\section*{Helicity rule and the origin of gauge invariance}

Use natural units and metric $(+,-,-,-)$. A photon of momentum $k=(\omega,\mathbf k)$ and helicity $\lambda=\pm1$ has polarisation $e_\lambda=(0,\hat{\boldsymbol\vartheta}+i\lambda\hat{\boldsymbol\varphi})/\sqrt2$, built from the spherical unit vectors at $\mathbf k$. A source with Fourier component $j^\mu$ emits it with amplitude $M_\lambda=e_\lambda^*\cdot j$. Under a Lorentz transformation, $k'=\Lambda k$, $j'=\Lambda j$, $e'_\lambda=e_\lambda(k')$, and $U(\Lambda)|k,\lambda\rangle=e^{i\lambda\theta}|k',\lambda\rangle$ defines the Wigner phase $\theta$.

\subsection*{A wrong attempt}
This argument is wrong. A Proca field of mass $m$ has a third polarisation $e_0=(|\mathbf k|,\omega\hat{\mathbf k})/m$ and the invariant sum
\begin{equation}
\sum_{\lambda=0,\pm1}|M_\lambda|^2=-j^*\cdot j+\frac{|k\cdot j|^2}{m^2}.
\end{equation}
Assume the massless limit is smooth for any source:
\begin{equation}\label{slip}
M_0\to0\quad(m\to0).
\end{equation}
Then $|M_+|^2+|M_-|^2$ is invariant. Massless helicities do not mix, so $M'_\lambda=e^{i\lambda\theta}M_\lambda$ for every $j$, that is,
\begin{equation}\label{wrong}
\Lambda e_\lambda=e^{i\lambda\theta}e'_\lambda\qquad\text{(wrong)}.
\end{equation}

\subsection*{Symptom}
Take $k=\omega(1,\sin\vartheta,0,\cos\vartheta)$, $0<\vartheta<\pi$, and an observer moving along $+y$ with speed $\beta$, $\gamma=(1-\beta^2)^{-1/2}$:
\begin{equation}\label{boost}
\begin{aligned}
k'&=\omega(\gamma,\sin\vartheta,-\gamma\beta,\cos\vartheta),\\
\Lambda e_\lambda&=(-i\lambda\gamma\beta,\cos\vartheta,i\lambda\gamma,-\sin\vartheta)/\sqrt2.
\end{aligned}
\end{equation}
Here $\Lambda e_\lambda$ has a time component and $e'_\lambda$ has none, contradicting \eqref{wrong}.

\subsection*{Faulty line}
It is \eqref{slip}. Since $e_0=k/m+m(-1,\hat{\mathbf k})/(\omega+|\mathbf k|)$,
\begin{equation}
M_0=\frac{k\cdot j}{m}-\frac{m\,(j^0+\hat{\mathbf k}\cdot\mathbf j)}{\omega+|\mathbf k|}.
\end{equation}
For bounded $j$ the longitudinal mode decouples if and only if $k\cdot j/m\to0$.

\subsection*{Mended derivation}
Write active rotations and boosts as $e^{-i\boldsymbol\alpha\cdot\mathbf J}$ and $e^{-i\boldsymbol\eta\cdot\mathbf K}$. A free field $\psi$ of type $(A,B)$ carries spins $A$ and $B$ under $\mathcal A=(\mathbf J+i\mathbf K)/2$ and $\mathcal B=(\mathbf J-i\mathbf K)/2$. The little group of $\bar k=\omega(1,0,0,1)$ is generated by $J_3$ and
\begin{equation}
\begin{aligned}
N_1&=K_1-J_2=-i\mathcal A_-+i\mathcal B_+,\\
N_2&=K_2+J_1=\mathcal A_-+\mathcal B_+,
\end{aligned}
\end{equation}
with $\mathcal A_-=\mathcal A_1-i\mathcal A_2$, $\mathcal B_+=\mathcal B_1+i\mathcal B_2$. Take massless states without continuous spin, so that $N_{1,2}$ annihilate them. Covariance makes $u=\langle0|\psi(0)|\bar k,\lambda\rangle$ obey $N_{1,2}u=0$ and $J_3u=\lambda u$. Thus $\mathcal A_-u=\mathcal B_+u=0$: a nonzero $u$ has $\mathcal A_3=-A$, $\mathcal B_3=B$, and the field annihilates helicity
\begin{equation}
\lambda=B-A.
\end{equation}
A four-vector, $(\tfrac12,\tfrac12)$, therefore cannot annihilate helicity $\pm1$. In that representation $N_1e_\lambda=i\bar k/(\sqrt2\,\omega)$ and $N_2e_\lambda=-\lambda\bar k/(\sqrt2\,\omega)$. Exponentiating, then boosting along $z$ and rotating to general momentum, gives
\begin{equation}\label{right}
\Lambda e_\lambda=e^{i\lambda\theta}e'_\lambda+c\,k',\qquad
M'_\lambda=e^{i\lambda\theta}(M_\lambda-c^*\,k\cdot j).
\end{equation}
By \eqref{boost}, $c$ can be nonzero. Lorentz invariance thus requires current conservation, $k\cdot j=0$, which is invariance of $M_\lambda$ under the gauge shift $e_\lambda\to e_\lambda+ck$.

The shift cancels in $k^\mu e_\lambda^\nu-k^\nu e_\lambda^\mu$. Hence $F^{\mu\nu}$ is covariant, its parts $(1,0)$ and $(0,1)$ annihilating helicities $-1$ and $+1$.

\subsection*{Size of the error}
Insert \eqref{boost} into \eqref{right}. The time and $z$ components give
\begin{equation}
c=-\frac{i\lambda\beta}{\sqrt2\,\omega},\qquad
\theta=-\arctan(\beta\cot\vartheta).
\end{equation}
For $\beta=0.5$ and $\vartheta=30^\circ$, the Wigner phase is $\theta=-40.9^\circ$.

Choose the nonconserved source $j=(1,\hat{\boldsymbol\vartheta})$, with $k\cdot j=\omega$ and $M_\lambda=-1/\sqrt2$. Then
\begin{equation}
M'_\lambda/M_\lambda=e^{i\lambda\theta}(1+i\lambda\beta).
\end{equation}
For $\lambda=+1$ the phase is $-14.3^\circ$; the attempt predicts $\theta$ and misses by $\arctan\beta=26.6^\circ$. The ratio $|M'_\lambda/M_\lambda|^2$ is $1+\beta^2=1.25$ instead of the predicted $1$. Adding $(0,\hat{\mathbf k})$ to $j$ makes $k\cdot j=0$, leaves $M_\lambda$ unchanged and removes both discrepancies.

The plot below shows the phase of $M'_+/M_+$ against the observer's speed $\beta$ at $\vartheta=30^\circ$ for both sources. The conserved source follows the Wigner phase $\theta$, which the attempt predicts for every source. The nonconserved one lies above it by $\arctan\beta$, a gap that opens already at first order in $\beta$ and approaches $45^\circ$ as $\beta\to1$.

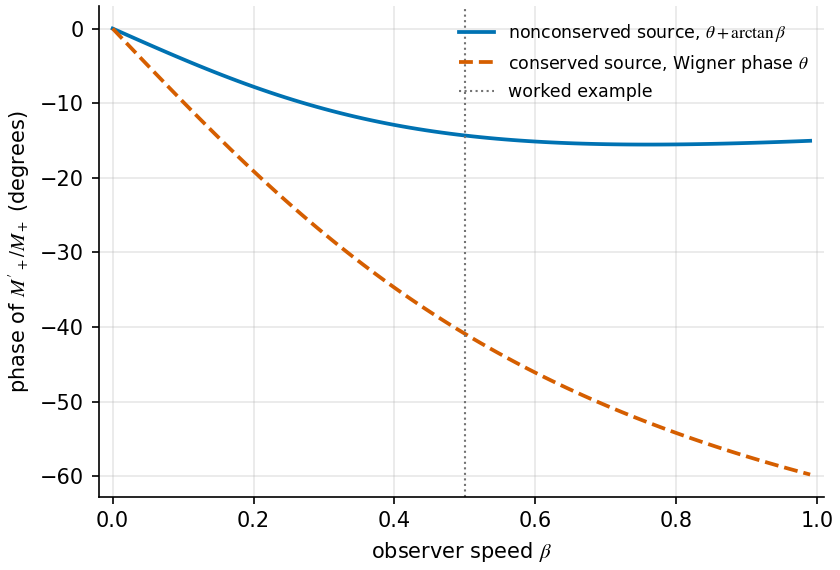

